Dear Marta,

In a layer-by-layer model of your MoS₂/WSe₂ contact, the electron envelope jumps at the van der Waals gap. The problem below finds the matrix that describes the jump and the fraction of electrons that cross.

PROBLEM

A stack of MoS₂ layers (side A, layers n = 0, −1, −2, …) touches a stack of WSe₂ layers (side B, layers n = 1, 2, 3, …). Each layer carries one orbital, the orbitals are orthonormal, and the in-plane wavevector is fixed. The Hamiltonian couples nearest layers by −tA inside A, −tB inside B and −tAB across the contact, with all three hoppings positive. Every layer, including the two at the contact, has the on-site energy of its own bulk.

Data:
- Lattice constants of the 2H crystals (compiled values, arXiv:1605.07067): cA = 12.294 Å for MoS₂ and cB = 12.96 Å for WSe₂. The 2 in 2H counts the layers per cell, so the layer spacing is d = c/2.
- Assumed hoppings: tA = 100 meV, tB = 80 meV, tAB = 8 meV.
- Assumed alignment: the two band bottoms coincide.
- Electron energy above the common band bottom: E = 10 meV.

Find
(a) the effective masses mA and mB along the stacking axis,
(b) the transfer matrix T at the mid-bond plane,
(c) the fraction of the electron current that crosses from A to B,
(d) the link hopping that makes T a multiple of the unit matrix, and the fraction that crosses then.

SOLUTION

(a) Masses

A wave exp(iqn) in a bulk chain has the energy ε − 2t cos q, where ε is the on-site energy and q = kd. Near q = 0 this is ε − 2t + t d²k². Setting t d²k² = ħ²k²/(2m) gives

m = ħ²/(2 t d²).

With dA = 6.15 Å and dB = 6.48 Å, the masses are mA = 1.01 m₀ and mB = 1.13 m₀, where m₀ is the free-electron mass. They rest on the assumed hoppings and so belong to the model.

(b) Transfer matrix

Let aₙ be the amplitudes on side A, and continue them one layer too far, to n = 1, by the bulk equation of A. The bulk equation at layer 0 contains −tA a₁, while the true equation there contains −tAB b₁. Both hold, so tA a₁ = tAB b₁. Continuing the amplitudes bₙ of side B back to n = 0 gives tB b₀ = tAB a₀ in the same way. Hence

b₁ = r a₁, with r = tA/tAB,
b₀ = s a₀, with s = tAB/tB.

The on-site energies have dropped out, so this step does not need the band alignment.

At the mid-bond plane, n = 1/2, define for each side the mean and the difference of its two amplitudes:

F_A = (a₀ + a₁)/2, D_A = a₁ − a₀,
F_B = (b₀ + b₁)/2, D_B = b₁ − b₀.

For an envelope that is linear across one layer spacing, F is its value and D is d times its slope, each side using its own d. Both are pure numbers. Inserting a₀ = F_A − D_A/2 and a₁ = F_A + D_A/2 gives

F_B = (r+s)/2 · F_A + (r−s)/4 · D_A,
D_B = (r−s) · F_A + (r+s)/2 · D_A.

The matrix acting on the column (F_A, D_A) is therefore

T = [ (r+s)/2, (r−s)/4 ]
    [ r−s, (r+s)/2 ]

and its determinant is

det T = rs = tA/tB = mB dB²/(mA dA²).

For equal spacings this reduces to mB/mA. The determinant expresses current conservation: the electron flux through a bond is (2t/ħ) Im(F* D), and a real T multiplies Im(F* D) by det T, which compensates the change from tA to tB.

The numbers are

r = 100 meV / 8 meV = 12.5,
s = 8 meV / 80 meV = 0.100,

T = [ 6.30, 3.10 ]
    [ 12.4, 6.30 ]

with det T = 1.25. The masses and spacings from (a) give the same value, 1.25.

(c) Transmitted fraction

Measured from the band bottom, the energy is E = 2t(1 − cos q) = 4t sin²(q/2). Thus

sin(qA/2) = √(10 meV / (4 × 100 meV)), so qA = 0.318 rad,
sin(qB/2) = √(10 meV / (4 × 80 meV)), so qB = 0.355 rad.

A wave exp[iq(n − 1/2)] has F = cos(q/2) and D = 2i sin(q/2). Its ratio D/F is iu, with u = 2 tan(q/2), which gives uA = 0.320 and uB = 0.359. Scale the incident wave to F = 1, and let the reflected wave have F = ρ and the transmitted wave F = τ. Then

F_A = 1 + ρ, D_A = i uA (1 − ρ),
F_B = τ, D_B = i uB τ.

Write M = (r+s)/2, P = (r−s)/4 and Q = r−s. Inverting T gives

F_A = (M − i P uB) τ / det T,
D_A = (−Q + i M uB) τ / det T.

The combination F_A + D_A/(i uA) equals 2, which removes ρ:

τ = 2 uA det T / [M(uA + uB) + i(Q − P uA uB)].

The transmitted fraction is the ratio of the fluxes, 𝒯 = tB uB |τ|²/(tA uA), or

𝒯 = 4 uA uB det T / [M²(uA + uB)² + (Q − P uA uB)²].

With the numbers above, 𝒯 = 0.00352.

The weak-link limit shows where this value comes from. When tAB tends to zero at fixed tA and tB, s/r tends to zero, and M, P and Q approach r/2, r/4 and r. The bracket in 𝒯 then becomes r²(1 + uA²/4)(1 + uB²/4). Since u/(1 + u²/4) = sin q, the leading term is

𝒯 ≈ 4 tAB²/(tA tB) · sin qA sin qB = 0.00348.

In this limit the transmitted fraction grows as the square of the link hopping.

(d) The matched link

The off-diagonal elements of T vanish when r = s, that is, when tAB² = tA tB. This requires

tAB = √(100 meV × 80 meV) = 89.4 meV.

Then T = √(tA/tB) times the unit matrix, and the factor is 1.12. In terms of masses it is (dB/dA)√(mB/mA), or √(mB/mA) for equal spacings. The envelope is therefore discontinuous even at this link, because tA differs from tB. With P = Q = 0 and M² = det T, the formula of part (c) becomes

𝒯 = 4 uA uB/(uA + uB)² = 0.997.

The two contacts have the same masses, the same band alignment and the same det T, yet the matched link passes 283 times the current fraction of the weak one. The masses alone thus do not fix the boundary condition in this model: the link hopping tAB has to be supplied as well.

The link hopping tAB is varied in the figure, which shows the transmitted fraction from the full formula and from its weak-link limit, with tA = 100 meV, tB = 80 meV and E = 10 meV held fixed. The two curves merge at small tAB, where the fraction grows as tAB². The full result peaks at the matched link, tAB = 89.4 meV, and falls again for a stronger link, while the weak-link expression keeps rising.

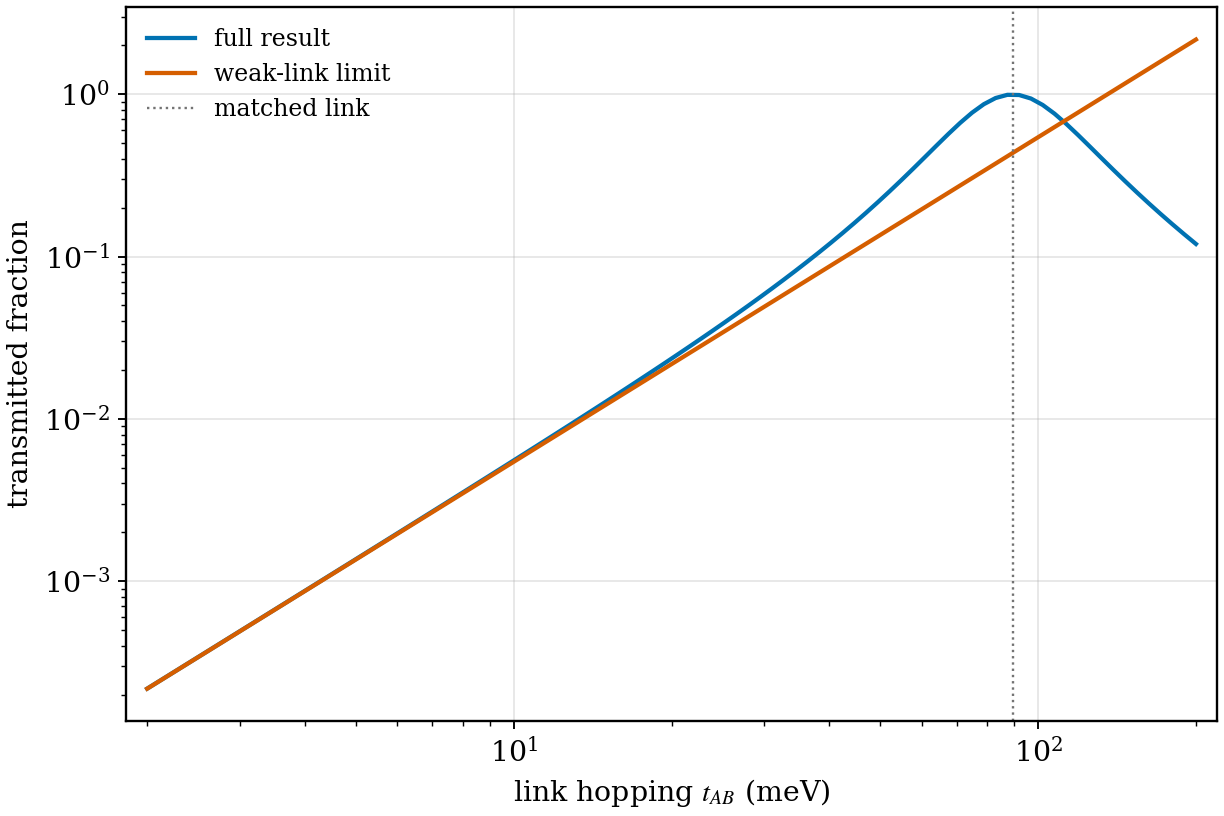

Yours,
Jonas